Dear colleague,

Light scatters from light in QED through a closed loop of charged particles. I shall derive for you the order of that loop in $\hbar$ and $e$, the functional that sums the one-loop graphs, and, from its quartic term, the cross section for photons of 1 eV.

**Premises**

I use Heaviside–Lorentz units, $c=1$ and the metric $(+,-,-,-)$, and I set $\hbar=1$ once its powers have been counted. The matter field has charge $e$ and mass $m>0$, with $\alpha=e^2/4\pi$ and $D_\mu=\partial_\mu+ieA_\mu$, so that $[D_\mu,D_\nu]=ieF_{\mu\nu}$. The actions for a Dirac spinor and for a complex scalar are

$$S_{\rm sp}=\int d^4x\left[-\tfrac14F_{\mu\nu}F^{\mu\nu}+\bar\psi\,(i\gamma\cdot D-m)\,\psi\right],$$

$$S_{\rm sc}=\int d^4x\left[-\tfrac14F_{\mu\nu}F^{\mu\nu}-\phi^*(D^2+m^2)\,\phi\right],$$

each supplemented by a gauge-fixing term quadratic in $A$. The prescription $m\to m-i0$ selects the vacuum. All functionals are formal power series in $e$, with a regularisation assumed to preserve gauge invariance and the determinant identities used below. Counterterms are assigned the order of the graphs they cancel.

**Counting powers of $\hbar$ and $e$**

Give each field configuration the weight $e^{iS/\hbar}$, holding the coefficients $e$ and $m$ in $S$ fixed. A propagator is the inverse of the quadratic form in the exponent and carries $\hbar$. A vertex comes from expanding the exponential and carries $1/\hbar$. A connected graph with $I$ internal lines, $V$ vertices and amputated external legs therefore carries $\hbar^{I-V}$.

Each internal line has a momentum integral and each vertex a momentum delta function. In a connected graph one delta function expresses overall conservation, and the other $V-1$ remove integrals. The number of loop momenta left is

$$L=I-V+1,\qquad\text{so that}\qquad \hbar^{I-V}=\hbar^{L-1}.\tag{1}$$

In spinor QED each vertex has three line ends and one factor $e$. An internal line uses two ends and each of the $E$ external legs uses one, so $V=(2I+E)/3$. Inserting $I=L+V-1$ gives

$$V=E-2+2L,\qquad\text{graph}\propto e^{E-2+2L}.\tag{2}$$

If all external legs are photons, the fermion lines must close, so $L\ge1$. The amplitude with four photons thus starts at $e^4$, and its cross section at $\alpha^4$.

**The one-loop effective action**

Let $\Phi$ stand for all the fields, and let a dot include integration over spacetime. Define $W[J]$ by $e^{iW/\hbar}=\int\mathcal D\Phi'\,e^{i(S[\Phi']+J\cdot\Phi')/\hbar}$. The mean field is $\Phi=\delta W/\delta J$, and the effective action is the Legendre transform $\Gamma=W-J\cdot\Phi$, for which $\delta\Gamma/\delta\Phi=-J$. By the standard theorem on this transform, the vertices of $i\Gamma/\hbar$ are the amputated one-particle-irreducible graphs. Equation (1) then orders it by loops:

$$\Gamma=S+\hbar\Gamma_1+\hbar^2\Gamma_2+\dots$$

To find $\Gamma_1$, substitute $\Phi'=\Phi+\sqrt\hbar\,\chi$ and eliminate $J$. Up to a constant factor,

$$e^{i\Gamma[\Phi]/\hbar}=\int\mathcal D\chi\,\exp\frac i\hbar\left(S[\Phi+\sqrt\hbar\,\chi]-\sqrt\hbar\,\chi\cdot\frac{\delta\Gamma}{\delta\Phi}\right).$$

The term of the exponent linear in $\chi$ is of order $\hbar^{1/2}$, because $\Gamma-S$ is of order $\hbar$. Cubic and quartic terms are of order $\hbar^{1/2}$ and $\hbar$. At order $\hbar^0$ there remains a Gaussian integral, which equals $e^{i\Gamma_1}$.

Take a background $A$ with zero mean matter field. Photon and matter fluctuations then do not mix in the quadratic form, and the photon integral is a constant independent of $A$. A Gaussian integral over Grassmann fields gives the determinant of its kernel, and one over complex commuting fields gives the inverse determinant. Thus $e^{i\Gamma_1}$ is proportional to $\det(i\gamma\cdot D-m)$ for the spinor and to $1/\det(D^2+m^2)$ for the scalar. With $\ln\det={\rm Tr}\ln$,

$$\boxed{\Gamma_1^{\rm sp}[A]=-i\,{\rm Tr}\ln(i\gamma\cdot D-m),\qquad \Gamma_1^{\rm sc}[A]=+i\,{\rm Tr}\ln(D^2+m^2).}\tag{3}$$

The trace runs over spacetime and any spinor index, and the value at $A=0$ is subtracted.

With $G=(i\gamma\cdot\partial-m)^{-1}$, the spinor kernel is $G^{-1}(1-eG\,\gamma\cdot A)$. Expanding the logarithm gives

$$\Gamma_1^{\rm sp}=i\sum_{n\ge1}\frac{e^n}{n}\,{\rm Tr}\,(G\,\gamma\cdot A)^n.\tag{4}$$

The $n$th term is a ring of $n$ propagators with $n$ photon legs. Its factor $e^n$ agrees with (2) for $L=1$, $E=n$.

**Furry's theorem**

Under transposition in spacetime, $\partial_\mu$ changes sign, by integration by parts, while multiplication by $A_\mu$ is unchanged. The charge-conjugation matrix, $C=i\gamma^2\gamma^0$ in the Dirac representation, obeys $C\gamma^\mu C^{-1}=-\gamma^{\mu T}$. Transposing in both spacetime and spinor indices therefore gives

$$(i\gamma\cdot\partial-e\gamma\cdot A-m)^T=C\,(i\gamma\cdot\partial+e\gamma\cdot A-m)\,C^{-1}.$$

For the scalar, $D_\mu[A]^T=-D_\mu[-A]$, so the transpose of $D^2[A]$ is $D^2[-A]$. A determinant is unchanged by transposition and by a similarity transformation. In both theories, then,

$$\Gamma_1[-A]=\Gamma_1[A].\tag{5}$$

Every odd term of (4) vanishes, whether or not the photons are on shell. The term $n=2$ corrects the photon propagator, and the first interaction among photons is the term $n=4$.

**The quartic term**

From here on I treat the spinor loop, with photon energies $\omega\ll m$. Expanding its propagators in the external momenta turns the term $n=4$ into a series of local terms, which gauge invariance requires to be built from $F_{\mu\nu}$. By dimensional analysis, each further pair of derivatives brings a factor $\omega^2/m^2$. I keep the term with four field strengths and no derivatives of them, which a constant field determines.

Conjugation with $\gamma_5$ turns $i\gamma\cdot D-m$ into $-i\gamma\cdot D-m$, so these operators have the same determinant. Their product is $(\gamma\cdot D)^2+m^2$. Using $\gamma^\mu\gamma^\nu=g^{\mu\nu}-i\sigma^{\mu\nu}$, with $\sigma^{\mu\nu}=\frac i2[\gamma^\mu,\gamma^\nu]$, we obtain

$$i\Gamma_1^{\rm sp}=\tfrac12{\rm Tr}\ln K,\qquad K=D^2+\tfrac e2\sigma^{\mu\nu}F_{\mu\nu}+m^2.$$

Rotate to Euclidean time, $x^0=-ix_4$, so that $i\Gamma_1=\int d^4x_{\rm E}\,\mathcal L_1$. Up to a constant, $\ln K=-\int_0^\infty d\tau\,e^{-\tau K}/\tau$, and hence

$$\mathcal L_1=-\frac12\int_0^\infty\frac{d\tau}{\tau}\,{\rm tr}\,\langle x|e^{-\tau K}|x\rangle,$$

where tr is the spinor trace and a cutoff at small $\tau$ is understood.

Choose parallel electric and magnetic fields, with components $a$ and $b$ along their common axis. Then $D^2$ splits into two commuting Landau problems, in planes with field strengths $b$ and, by continuation, $ia$. The first has eigenvalues $|eb|(2n+1)$, each with $|eb|/2\pi$ states per unit area, and contributes

$$\frac{|eb|}{2\pi}\sum_{n\ge0}e^{-|eb|(2n+1)\tau}=\frac{eb}{4\pi\sinh eb\tau}.$$

The second accordingly contributes $ea/(4\pi\sin ea\tau)$. The spin term of $K$ has the four eigenvalues $\pm eb\pm iea$, so the trace of its exponential is $4\cosh(eb\tau)\cos(ea\tau)$. With $x=eb\tau$ and $y=ea\tau$, the three factors give

$$\mathcal L_1=-\frac1{8\pi^2}\int_0^\infty\frac{d\tau}{\tau^3}\,e^{-m^2\tau}\,(x\coth x)(y\cot y),$$

to be read as a power series in the fields. The expansion is

$$(x\coth x)(y\cot y)=1+\frac{x^2-y^2}{3}-\frac{(x^2-y^2)^2+7x^2y^2}{45}+\dots$$

The constant is removed by the subtraction at $A=0$. The quadratic term is proportional to the Maxwell Lagrangian and is absorbed by renormalising field and charge at fixed $eA$; from now on $\alpha$ is the renormalised coupling. The quartic term needs the convergent integral $\int_0^\infty\tau e^{-m^2\tau}d\tau=1/m^4$. Since it is a Lorentz-invariant polynomial, we may replace $b^2-a^2$ by $\mathbf B^2-\mathbf E^2$ and $ab$ by $\mathbf E\cdot\mathbf B$, which gives the Euler–Heisenberg term

$$\mathcal L_4=\kappa\left[(\mathbf E^2-\mathbf B^2)^2+7(\mathbf E\cdot\mathbf B)^2\right],\qquad \kappa=\frac{e^4}{360\pi^2m^4}=\frac{2\alpha^2}{45m^4}.\tag{6}$$

**From the quartic term to your cross section**

Introduce $X_\pm=(\mathbf E\pm i\mathbf B)^2=\mathbf E^2-\mathbf B^2\pm2i\,\mathbf E\cdot\mathbf B$. Then (6) reads

$$\mathcal L_4=\kappa\left[\tfrac{11}{8}X_+X_--\tfrac3{16}(X_+^2+X_-^2)\right].$$

At order $e^4$ the amplitude $\mathcal M$ is this vertex: insert a sum of four plane waves with unit polarisation vectors and take the part linear in each.

In the centre-of-momentum frame each photon has energy $\omega$ and direction $\mathbf n_j=(\sin\theta_j,0,\cos\theta_j)$. The incoming photons have $\theta_1=0$, $\theta_2=\pi$, and the outgoing ones $\theta_3=\theta$, $\theta_4=\theta+\pi$. The Mandelstam variables are

$$s=4\omega^2,\qquad t=-2\omega^2(1-\cos\theta),\qquad u=-2\omega^2(1+\cos\theta).$$

The circular polarisation $\boldsymbol\epsilon_j=(\cos\theta_j,\,i,\,-\sin\theta_j)/\sqrt2$ obeys $\mathbf n_j\times\boldsymbol\epsilon_j=-i\boldsymbol\epsilon_j$. Up to a phase, which drops out of $|\mathcal M|^2$, a leg has either $\mathbf E=\omega\boldsymbol\epsilon_j$, which I call type $+$, or $\mathbf E=\omega\boldsymbol\epsilon_j^*$, type $-$. Since $\mathbf B=\mathbf n_j\times\mathbf E$, a leg of type $\pm$ contributes $\mathbf f_j=2\mathbf E$ to $\mathbf E\pm i\mathbf B$ and nothing to the opposite combination. For two legs of the same type,

$$\mathbf f_j\cdot\mathbf f_k=-2\omega^2\left[1-\cos(\theta_j-\theta_k)\right].$$

This is zero for $j=k$. It is $-s$ for the pairs 12 and 34, $t$ for 13 and 24, and $u$ for 14 and 23.

Each pair of like type enters its $X_\pm$ as $2\,\mathbf f_j\cdot\mathbf f_k$. A pairing of the four legs therefore has weight 4 in $X_+X_-$ and weight 8 in $X_\pm^2$. The sixteen polarisation assignments give:

| Types of the legs | Assignments | Amplitude |
|---|---|---|
| all alike | 2 | $-\frac32\kappa\,(s^2+t^2+u^2)$ |
| two of each | 6 | $\frac{11}2\kappa s^2$, $\frac{11}2\kappa t^2$, $\frac{11}2\kappa u^2$, each twice |
| three and one | 8 | $0$ |

Because $s+t+u=0$, we have $s^4+t^4+u^4=\frac12(s^2+t^2+u^2)^2$, and here $s^2+t^2+u^2=8\omega^4(3+\cos^2\theta)$. Summing over final polarisations and averaging over the four initial ones gives

$$\overline{|\mathcal M|^2}=\frac{\kappa^2}{4}\left(\frac92+\frac{121}4\right)(s^2+t^2+u^2)^2=556\,\kappa^2\omega^8(3+\cos^2\theta)^2.$$

The two-body formula for massless particles then yields

$$\frac{d\sigma}{d\Omega}=\frac{\overline{|\mathcal M|^2}}{64\pi^2s}=\frac{139\,\alpha^4}{(180\pi)^2}\,\frac{\omega^6}{m^8}\,(3+\cos^2\theta)^2.$$

The final photons are identical, so the angular integral takes a factor one half: $\frac12\int d\Omega\,(3+\cos^2\theta)^2=112\pi/5$. With $\hbar$ and $c$ restored,

$$\sigma=\frac{973}{10125\,\pi}\,\alpha^4\left(\frac{\hbar\omega}{mc^2}\right)^6\left(\frac{\hbar}{mc}\right)^2.\tag{7}$$

The premises of (7) are one spinor loop, leading order in $\hbar\omega/mc^2$, and unpolarised photons in vacuum.

The differential cross section $d\sigma/d\Omega$ is plotted against $\theta$ at fixed $\omega$, in units of $\alpha^4\omega^6/m^8$, together with the parts that the amplitudes in the table contribute to it. The $s^2$ amplitude scatters isotropically, the $u^2$ and $t^2$ amplitudes favour the forward and backward directions, and legs all alike supply 13 per cent of the total at every angle. The sum is smallest at right angles and only 1.78 times as large along the axis of the collision.

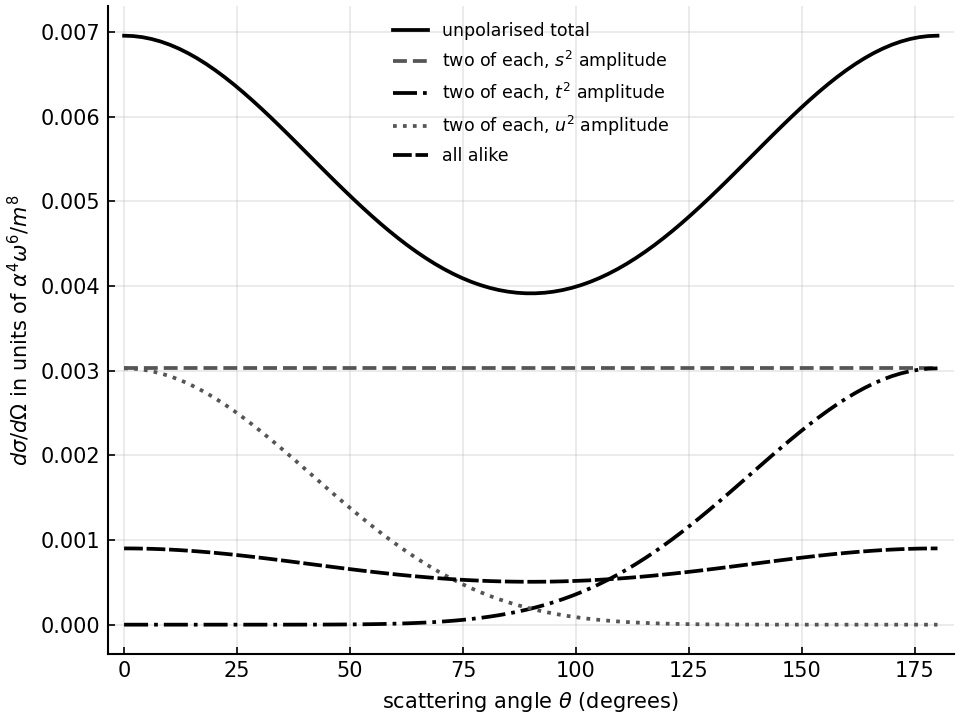

**The number at 1 eV**

Let two of your photons meet head-on, each with $\hbar\omega$ = 1 eV, and let the electron run in the loop. Its rest energy is 511 keV and its reduced Compton wavelength $\hbar/mc$ is 3.86 × 10⁻¹¹ cm. The energy ratio $\hbar\omega/mc^2$ is then 1.96 × 10⁻⁶, and $\alpha^4$ is 2.84 × 10⁻⁹. Equation (7) gives

$\sigma$ = 7.27 × 10⁻⁶⁶ cm².

For one expected scattering event you would need an integrated photon–photon luminosity $1/\sigma$ of 1.38 × 10⁶⁵ cm⁻².